# Gaussian propagators of models A and B from two surface cells

## Model

Let $\phi(\mathbf x,t)$ be the deviation of oxygen coverage from its mean on W(110), modelled as an isotropic layer with free energy

$$H=\frac K2\int d^2x\,[r\phi^2+(\nabla\phi)^2].$$

The stiffness $K>0$ is an energy, and $r\ge0$, with $r=0$ the critical point. With $\epsilon=k_BT/K$, a constant kinetic coefficient $\Gamma$ and zero-mean Gaussian noise $\eta$, the dynamics is

$$\partial_t\phi=-\Gamma(-\nabla^2)^{a/2}(r-\nabla^2)\phi+\eta,$$

$$\langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle=2\Gamma\epsilon(-\nabla^2)^{a/2}\delta(\mathbf x-\mathbf x')\delta(t-t').$$

Model A ($a=0$) exchanges oxygen with a reservoir. Model B ($a=2$) moves it along the surface and conserves the total.

## Two cells

Keep two adjacent square cells of side $\ell$ with closed outer edges. Then

$$-\nabla^2\to\frac1{\ell^2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix},\qquad \delta(\mathbf x-\mathbf x')\to\frac{\delta_{ij}}{\ell^2}.$$

The modes $q_\pm=\ell(\phi_1\pm\phi_2)/\sqrt2$ have eigenvalues $\lambda_+=0$ and $\lambda_-=2/\ell^2$, and $H=\frac K2\sum_\pm(r+\lambda_\pm)q_\pm^2$. Each mode independently obeys

$$\dot q=-wq+\eta_q,\qquad w=M(r+\lambda),\qquad\langle\eta_q(t)\eta_q(t')\rangle=2M\epsilon\,\delta(t-t'),$$

with $M=\Gamma$ in model A and $M=\Gamma\lambda$ in model B. In model B, $q_+$ is therefore constant. Below we take stationary modes with $w>0$.

## Inverting the action

Enforce the equation of motion with an imaginary response variable $\tilde q$, using Itô discretisation, whose Jacobian is constant. Averaging over the noise gives the path weight $e^{-S}$, with

$$S=\int dt\,[\tilde q(\dot q+wq)-M\epsilon\,\tilde q^2].$$

For $\psi=(q,\tilde q)^T$ and $\psi(t)=\int\frac{d\omega}{2\pi}e^{-i\omega t}\psi(\omega)$, this is $S=\frac12\int\frac{d\omega}{2\pi}\psi^T(-\omega)A\,\psi(\omega)$, where

$$A=\begin{pmatrix}0&w+i\omega\\w-i\omega&-2M\epsilon\end{pmatrix},\qquad A^{-1}=\begin{pmatrix}\dfrac{2M\epsilon}{w^2+\omega^2}&\dfrac1{w-i\omega}\\\dfrac1{w+i\omega}&0\end{pmatrix}.$$

The covariances of a Gaussian weight are the entries of $A^{-1}$. Closing the frequency contour around the poles $\omega=\mp iw$ gives

$$G_0(t)=\langle q(t)\tilde q(0)\rangle=\theta(t)e^{-wt},\qquad C_0(t)=\langle q(t)q(0)\rangle=\frac{\epsilon\,e^{-w|t|}}{r+\lambda},$$

where $\theta$ is the unit step. A source $j$ added to $\dot q$ adds $-\int dt\,\tilde qj$ to $S$, so $G_0$ is the response to a unit impulse. The variance $C_0(0)$ satisfies equipartition, and both models have the same root-mean-square coverage difference $\phi_1-\phi_2$:

$$\sigma=\sqrt{\frac{2\epsilon}{2+r\ell^2}}.$$

## Dynamic exponents

Define $z$ by $\tau=1/w_-\propto\ell^z$ at $r=0$. Then

$$\tau_A=\frac{\ell^2}{2\Gamma_A}\quad(z=2),\qquad\tau_B=\frac{\ell^4}{4\Gamma_B}\quad(z=4).$$

Take $T=$ 500 K and the assumed parameters $K=$ 1 eV, $\Gamma_A=$ 1 nm²/s and $\Gamma_B=$ 10 nm⁴/s, with $r$ assumed as tabulated. The results belong to the model rather than to real tungsten.

| $r$ (nm⁻²) | $\ell$ (nm) | $\sigma$ | $\tau_A$ (s) | $\tau_B$ (s) |
|---|---|---|---|---|
| 0 | 2 | 0.208 | 2 | 0.400 |
| 0 | 4 | 0.208 | 8 | 6.40 |
| 0.04 | 50 | 0.0291 | 24.5 | 3060 |
| 0.04 | 100 | 0.0146 | 24.9 | 1.24 × 10⁴ |

At $r=0$, doubling $\ell$ multiplies the times by 4 and 16. In the last two rows the factors are 1.01 and 4.06. They tend to 1 and 4 for $r\ell^2\to\infty$, where $w_-\simeq Mr$: model A relaxes at the rate $\Gamma_Ar$, and model B diffuses with coefficient $\Gamma_Br$.

Near $\ell=\sqrt{2/r}=$ 7.07 nm, the relaxation times for $r=$ 0.04 nm⁻² bend away from the critical ones, which are straight lines of slope 2 and 4 in the logarithmic plot of $\tau$ against $\ell$ with $\Gamma_A=$ 1 nm²/s and $\Gamma_B=$ 10 nm⁴/s. For larger cells $\tau_A$ levels off at $1/(\Gamma_Ar)=$ 25 s, while $\tau_B$ keeps growing, with its slope reduced from 4 to the diffusive value 2.

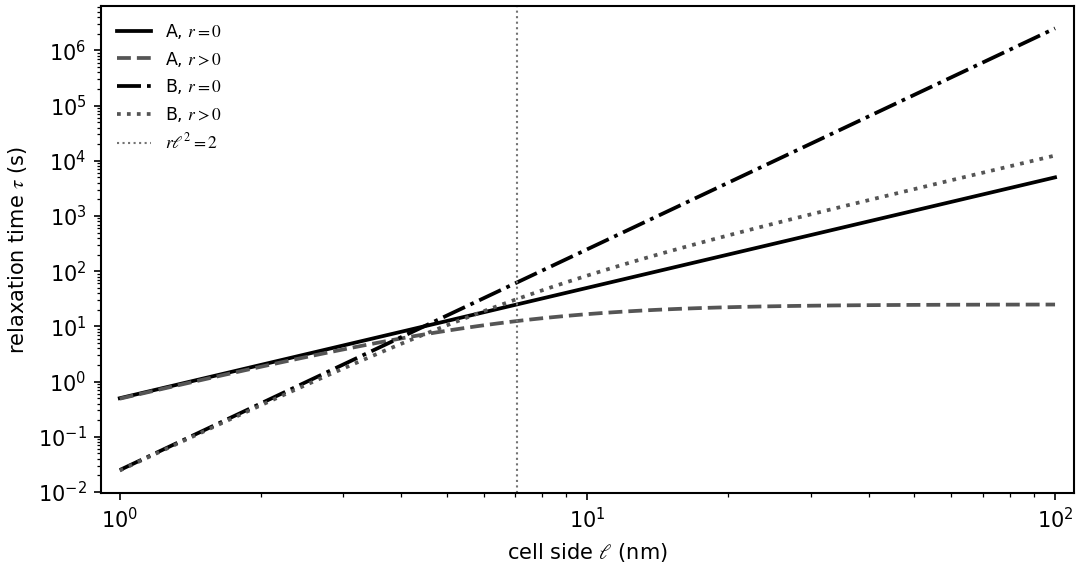

## Comparison with the continuum

Normalised plane waves diagonalise $-\nabla^2$ with eigenvalue $k^2$. The same inversion with $\lambda\to k^2$ gives, for $w_k>0$,

$$\boxed{G_0(k,t)=\theta(t)e^{-w_kt},\qquad C_0(k,t)=\frac{k_BT\,e^{-w_k|t|}}{K(r+k^2)},\qquad w_k=\Gamma k^a(r+k^2).}$$

At $r=0$, $w_k=\Gamma k^{a+2}$, so the quadratic free energy yields $z=a+2$.

A closed continuous strip of length $2\ell$ and width $\ell$ has its slowest nonuniform mode at $k=\pi/(2\ell)$. At $r=0$ the two-cell rate is $(8/\pi^2)^{z/2}$ times that mode's rate: 0.811 for model A and 0.657 for model B. Two cells thus change the prefactor while reproducing the form of both propagators and the exponents $z=2$ and $z=4$.